\section*{Thermomigration by vacancies and marker motion in a pure metal}

A hot spot on a metal line sets up temperature gradients along the line. Atoms that exchange places with vacancies then drift through the crystal lattice, and the lattice itself moves relative to the cold ends. The derivation below gives both motions and shows which combination of energies a marker measurement determines.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The line is a cubic face-centred (fcc) crystal of one element. Its atoms move by exchange with single vacancies on neighbouring lattice sites, and no other path carries atoms.
\item The temperature $T(x)$ is steady. The line runs from $x=0$ to $x=\ell$, with cold ends at which $T'=0$. A prime means $d/dx$. The hot spot is heated from outside, no electric current flows, and the stress is uniform. All transport coefficients refer to these conditions.
\item Sources and sinks keep the vacancies in local equilibrium.
\item The fraction $y$ of sites that are vacant is small. Final results keep the leading order in $y$.
\item Fluxes are linear in their forces, and Onsager's reciprocity holds.
\item Lattice sites are added or removed on planes normal to the line, so the cross-section $A$ at each $x$ is constant in time.
\end{enumerate}

The flux $J$ counts atoms per area and time through a plane fixed to the local lattice, positive towards larger $x$. There are $N$ sites per volume and $c=N(1-y)$ atoms per volume. Energies are per atom or per vacancy, and $k$ is Boltzmann's constant.

\subsection*{Forces and the heat of transport}

Each jump moves an atom one way and a vacancy the other way, so the vacancy flux is
\begin{equation}
J_V=-J. \label{site}
\end{equation}
Let $J_u$ be the energy flux in the lattice frame, and let $\mu_A$ and $\mu_V$ be the chemical potentials of atoms and vacancies. Transport produces entropy per volume and time at the rate
\begin{equation}
\sigma=J_u\left(\frac1T\right)'-J\left(\frac{\mu_A}{T}\right)'-J_V\left(\frac{\mu_V}{T}\right)'. \label{sigma}
\end{equation}
Creation of vacancies at sources is a scalar process. In a cubic crystal it does not couple linearly to the vector fluxes, so it contributes a separate term to the entropy production and leaves the flux laws unchanged.

A chemical potential varies along the line through composition and through temperature. Write $(\mu_i')_T$ for the part due to composition at fixed $T$, and $h_i$ for the partial enthalpy. At uniform pressure the Gibbs--Helmholtz relation gives
\begin{equation}
\left(\frac{\mu_i}{T}\right)'=\frac{(\mu_i')_T}{T}+h_i\left(\frac1T\right)'. \label{gh}
\end{equation}
Insert \eqref{site} and \eqref{gh} into \eqref{sigma}, use $(1/T)'=-T'/T^2$, and multiply by $T$:
\begin{equation}
T\sigma=-J_q\frac{T'}{T}+JX, \label{bilinear}
\end{equation}
with
\begin{equation}
J_q=J_u-(h_A-h_V)J,\qquad X=(\mu_V')_T-(\mu_A')_T. \label{defs}
\end{equation}
Here $J_q$ is the heat flux that remains after the enthalpies of the exchanged atom and vacancy have been subtracted. The linear laws belonging to \eqref{bilinear} are
\begin{equation}
J=LX-L_q\frac{T'}{T},\qquad J_q=L_qX-L_{qq}\frac{T'}{T}, \label{linear}
\end{equation}
where reciprocity makes the two cross coefficients equal. Define the heat of transport by
\begin{equation}
Q^*=\frac{L_q}{L}=\left(\frac{J_q}{J}\right)_{T'=0}. \label{qstar}
\end{equation}
It is the heat carried per atom at uniform temperature, in the direction of the atom flux when positive. The atom flux becomes
\begin{equation}
J=L\left(X-Q^*\frac{T'}{T}\right). \label{flux1}
\end{equation}

\subsection*{The force from the vacancy gradient}

A temperature gradient brings a vacancy gradient with it, so $X$ does not vanish. For a dilute ideal solution of vacancies,
\begin{equation}
\mu_V=G_f+kT\ln y,\qquad G_f=H_f-TS_f, \label{muv}
\end{equation}
where $H_f$ and $S_f$ are the formation enthalpy and the formation entropy without the mixing part. Thus $h_V=H_f$ and $(\mu_V')_T=kT\,y'/y$. At fixed temperature and pressure the Gibbs--Duhem relation reads $(1-y)(\mu_A')_T+y(\mu_V')_T=0$. Eliminating $(\mu_A')_T$ from \eqref{defs} gives
\begin{equation}
X=\frac{(\mu_V')_T}{1-y}=\frac{kT}{1-y}\,\frac{y'}{y}. \label{force}
\end{equation}

Vacancies can be created and removed, so local equilibrium means $\mu_V=0$, or $y=\exp(-G_f/kT)$. Since $d(G_f/T)/dT=-H_f/T^2$,
\begin{equation}
\frac{y'}{y}=\frac{H_f}{kT^2}\,T'. \label{vacgrad}
\end{equation}
To leading order in $y$, \eqref{force} then becomes
\begin{equation}
X=H_f\frac{T'}{T}. \label{xeq}
\end{equation}
For positive $H_f$ the hot region holds more vacancies, and this force drives atoms towards it. Equation \eqref{flux1} reduces to
\begin{equation}
J=-\frac{L}{T}\,(Q^*-H_f)\,T'. \label{flux2}
\end{equation}

\subsection*{The coefficient and the tracer diffusivity}

The coefficient $L$ follows from a different situation, a vacancy gradient at uniform temperature. Let a vacancy exchange with each of its 12 neighbours at the rate $w$. The jump length is $\lambda=a/\sqrt2$, where $a$ is the edge of the cubic cell. In a pure crystal successive vacancy jumps are independent, so the vacancy diffusivity is
\begin{equation}
D_V=\frac{12w\lambda^2}{6}=wa^2. \label{dv}
\end{equation}
Fick's law for vacancies gives $J=-J_V=D_VNy'$. Comparison with $J=LX$ and \eqref{force} yields
\begin{equation}
L=\frac{N(1-y)\,y\,D_V}{kT}=\frac{c\,y\,D_V}{kT}. \label{L1}
\end{equation}

A tagged atom jumps when a vacancy is next to it, at the total rate $12wy$. Its jumps are correlated, because the vacancy that has just moved it stands ready to move it back. With the correlation factor $f$ the tracer diffusivity is
\begin{equation}
D^*=f\,\frac{12wy\lambda^2}{6}=f\,y\,D_V. \label{dstar}
\end{equation}
Therefore
\begin{equation}
L=\frac{cD^*}{fkT}, \label{L2}
\end{equation}
and \eqref{flux2} becomes the flux in the lattice frame,
\begin{equation}
J=-\frac{cD^*}{fkT^2}\,(Q^*-H_f)\,T'. \label{result}
\end{equation}

\subsection*{The correlation factor of the fcc lattice}

The factor $f$ is fixed by the lattice. Let $C$ be the mean cosine of the angle between successive jumps of the tagged atom. The line of a jump is a twofold axis of the crystal, so the mean of the next jump lies along the previous one, and the mean cosine between jumps $m$ steps apart is $C^m$. The mean square displacement per jump, in the limit of many jumps and in units of $\lambda^2$, is
\begin{equation}
f=1+2\sum_{m=1}^{\infty}C^m=\frac{1+C}{1-C}. \label{fsum}
\end{equation}

To find $C$, place the tagged atom at the origin just after a jump. The vacancy sits at a neighbouring site $\mathbf r_1$, and the jump just made was along $-\mathbf r_1$. If the vacancy next exchanges with the atom from site $\mathbf r_j$, the atom moves along $\mathbf r_j$. Let $V_j$ be the mean number of visits to $\mathbf r_j$ before the vacancy reaches the origin. The probability of exchange from $\mathbf r_j$ is $V_j/12$, so
\begin{equation}
C=-\frac1{12}\sum_j V_j\,\frac{\mathbf r_1\cdot\mathbf r_j}{\lambda^2}. \label{C1}
\end{equation}
A vacancy that never returns adds nothing, since in the dilute limit the next vacancy arrives from an unrelated direction.

The number $V_j$ equals the mean number of visits $G(\mathbf r_1-\mathbf r_j)$ of an unhindered walk, less the visits made after reaching the origin. The subtracted part is the same for all 12 neighbours and drops out because $\sum_j\mathbf r_j=0$. With the angles $\alpha,\beta,\gamma$ as Fourier variables, $G$ is the average over all angles of a phase factor divided by $1-g$, where
\begin{equation}
g=\tfrac13(\cos\alpha\cos\beta+\cos\beta\cos\gamma+\cos\gamma\cos\alpha). \label{g}
\end{equation}
Averaging \eqref{C1} over the 12 choices of $\mathbf r_1$ turns the double sum into a squared sum. Its $x$ part contains $4\sin\alpha(\cos\beta+\cos\gamma)$, and the three directions contribute equally. Hence
\begin{equation}
C=-\frac16\left\langle\frac{\sin^2\alpha\,(\cos\beta+\cos\gamma)^2}{1-g}\right\rangle, \label{C2}
\end{equation}
with the brackets denoting the angular average. Write $1-g=P-R\cos\alpha$, where $P=1-\frac13\cos\beta\cos\gamma$ and $R=\frac13(\cos\beta+\cos\gamma)$. The average over $\alpha$ is
\begin{equation}
\left\langle\frac{\sin^2\alpha}{P-R\cos\alpha}\right\rangle_\alpha=\frac{P-\sqrt{P^2-R^2}}{R^2}. \label{alpha}
\end{equation}
Since $\langle P\rangle=1$, this leaves
\begin{equation}
C=-\frac32+\frac12\left\langle\sqrt{UW}\right\rangle, \label{C3}
\end{equation}
with
\begin{equation}
\begin{aligned}
U&=4-(1+\cos\beta)(1+\cos\gamma),\\
W&=4-(1-\cos\beta)(1-\cos\gamma).
\end{aligned} \label{UW}
\end{equation}
Numerical integration gives a mean cosine of −0.1227 and a correlation factor $f$ of 0.7815.

\subsection*{A check by counting jumps}

A simple jump model tests the signs and factors of \eqref{result}. Take two neighbouring cube planes a distance $d=a/2$ apart, at temperatures $T_1$ and $T_2=T_1+T'd$. Each site has 4 neighbours in the next plane. In the model an atom takes its migration enthalpy $H_m$ from the plane it leaves and deposits it in the plane it enters. Its jump rate into a vacancy is $w=\nu\exp(-H_m/kT)$, with $T$ the temperature of the plane it leaves and $\nu$ a constant. To leading order in $y$, the net flux is
\begin{equation}
J=4Nd\,\nu\left[y(T_2)\,e^{-H_m/kT_1}-y(T_1)\,e^{-H_m/kT_2}\right]. \label{count}
\end{equation}
The first term counts atoms leaving plane 1 for vacancies in plane 2, and the second counts the reverse jumps. Expansion to first order in $T_2-T_1$ gives
\begin{equation}
J=-4Nd^2\,w\,y\,\frac{H_m-H_f}{kT^2}\,T'. \label{count2}
\end{equation}
Since $4d^2w=a^2w=D_V$ and $yD_V=D^*/f$, this is \eqref{result} with $Q^*=H_m$, where $N$ and $c$ agree to leading order. The same value follows from definition \eqref{qstar}: at uniform temperature each atom that crosses between the planes carries the heat $H_m$ with it.

\subsection*{What the difference means}

The combination $Q^*-H_f$ is itself a heat of transport under another convention. Suppose the heat flux is defined by subtracting the atoms' enthalpy alone. From \eqref{defs},
\begin{equation}
J_u-h_AJ=J_q-H_fJ. \label{other}
\end{equation}
At uniform temperature $J_q=Q^*J$, so this heat flux per atom is $Q^*-H_f$. A stated heat of transport therefore needs its convention: in the present one $Q^*$ excludes the vacancy enthalpy, and $H_f$ appears separately in the flux.

\subsection*{Motion of the markers}

A marker is an inert object fixed to the local lattice. Let $v$ be its velocity relative to the cold end at $x=0$. Through a plane at rest relative to that end, atoms pass at the rate $A(J+cv)$.

Count the atoms between the end and this plane. The density $c$ depends on the local temperature, which is steady, and $A$ is constant in time. The number of atoms in this part of the line is therefore constant. No atoms enter through the end, because $T'=0$ makes $J$ vanish there and the end is at rest. Hence
\begin{equation}
J+cv=0. \label{balance}
\end{equation}
Thermal expansion may make $c$ vary along the line, but \eqref{balance} contains the local value, which cancels against the same factor in \eqref{result}. The marker velocity is
\begin{equation}
v=\frac{D^*}{fkT^2}\,(Q^*-H_f)\,T'. \label{marker}
\end{equation}

Its sign is opposite to that of the atom flux. If $Q^*>H_f$, atoms drift towards the cold ends and markers move towards the hot spot. If $Q^*<H_f$, both directions reverse. At the other end $T'=0$ as well, so $v=0$ there and the length of the line does not change.

The velocity also shows where sites appear. At the temperature maximum $T'=0$, so $v=0$, and differentiation of \eqref{marker} leaves
\begin{equation}
v'=\frac{D^*}{fkT^2}\,(Q^*-H_f)\,T''. \label{creation}
\end{equation}
This is the rate at which sites are created there, per existing site. At a maximum with $T''<0$, sites are lost if $Q^*>H_f$ and gained if $Q^*<H_f$.

\subsection*{What a marker measurement determines}

Solve \eqref{marker} for the energies at a point where $T'\neq0$:
\begin{equation}
Q^*-H_f=\frac{fkT^2v}{D^*T'}. \label{inverse}
\end{equation}
With $D^*$ measured separately, the right-hand side contains measured quantities and the lattice factor $f$. Adding the same energy to $Q^*$ and $H_f$ leaves the velocity unchanged at given $D^*$. A marker measurement therefore fixes the difference and not the two energies separately. Finding $Q^*$ requires an independent value of $H_f$.

\subsection*{Numerical illustration: a line with a hot spot}

Consider a model fcc metal line in the role of an aluminium interconnect. Its length is $\ell={}$50 $\mu$m, its ends are at $T_c={}$400 K, and the hot spot at its centre is hotter by $\Delta T={}$200 K. The profile is
\begin{equation}
T(x)=T_c+\Delta T\,\sin^2\frac{\pi x}{\ell}. \label{profile}
\end{equation}
Its slope vanishes at both ends, as the premises require.

The material parameters are assumed: a formation enthalpy $H_f$ of 0.7 eV, a formation entropy $S_f$ of 1 $k$, a migration enthalpy $H_m$ of 0.6 eV, and a diffusion prefactor $D_0$ of 0.1 cm$^2$/s. The jump model above supplies $Q^*=H_m$ and the form
\begin{equation}
D^*=D_0\exp\left(-\frac{H_f+H_m}{kT}\right). \label{arrh}
\end{equation}
At the hottest point the vacancy fraction is 3.59 × 10⁻⁶, consistent with the dilute premise.

Place a marker at $x=\ell/4$, on the left flank of the hot spot. There the temperature is 500 K and the slope is $\pi\Delta T/\ell={}$12.6 K/$\mu$m. Equation \eqref{arrh} gives a tracer diffusivity of 7.88 × 10⁻¹⁵ cm$^2$/s. With $Q^*-H_f={}$−0.100 eV, \eqref{marker} gives
\begin{equation}
v=\frac{D^*}{fkT^2}\,(H_m-H_f)\,\frac{\pi\Delta T}{\ell}, \label{number}
\end{equation}
which evaluates to −5.88 × 10⁻⁵ nm/s. In one day, or 86400 s, the marker moves by −5.08 nm. This product of initial velocity and time is justified because the travel time integrated along the path agrees with one day to within one percent. The negative sign means that the marker moves towards the cold end at $x=0$, while atoms drift through the lattice towards the hot spot.

Markers move fastest on the two flanks close to the hot spot, away from it on either side, and stand still at its centre and at the cold ends. The curve is the velocity \eqref{marker} along the line for the profile \eqref{profile}, with $\ell={}$50 $\mu$m, $T_c={}$400 K, $\Delta T={}$200 K, $H_f={}$0.7 eV, $Q^*=H_m={}$0.6 eV and $D_0={}$0.1 cm$^2$/s held fixed. At the marked position $x=\ell/4$ the speed is only a small fraction of its maximum.

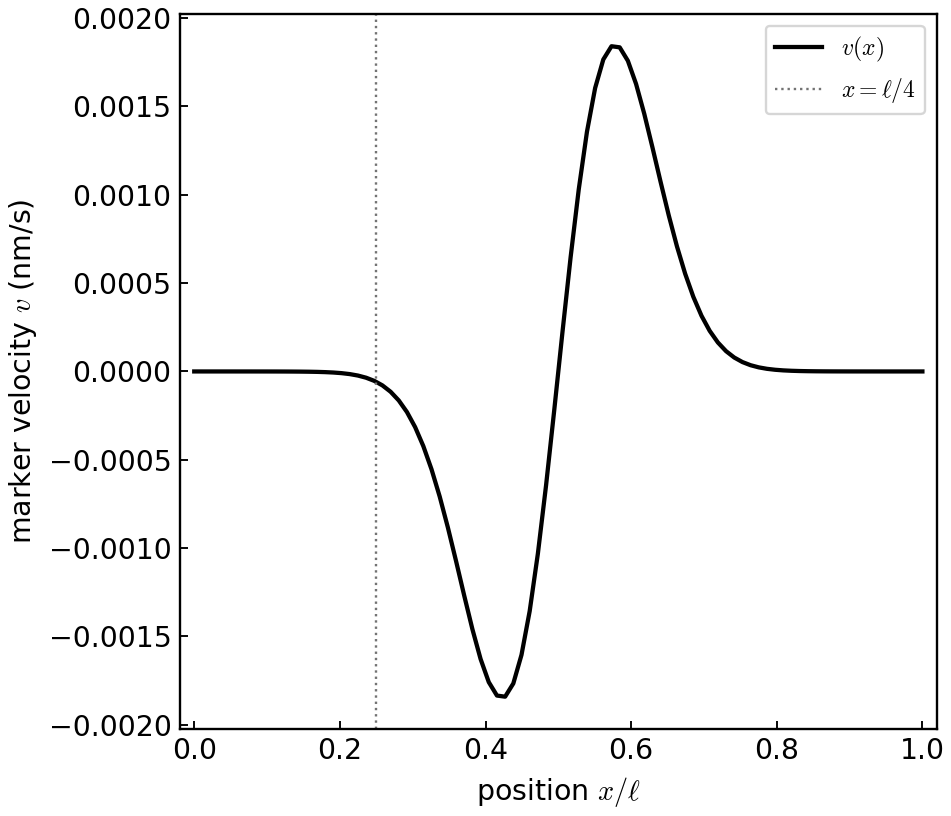

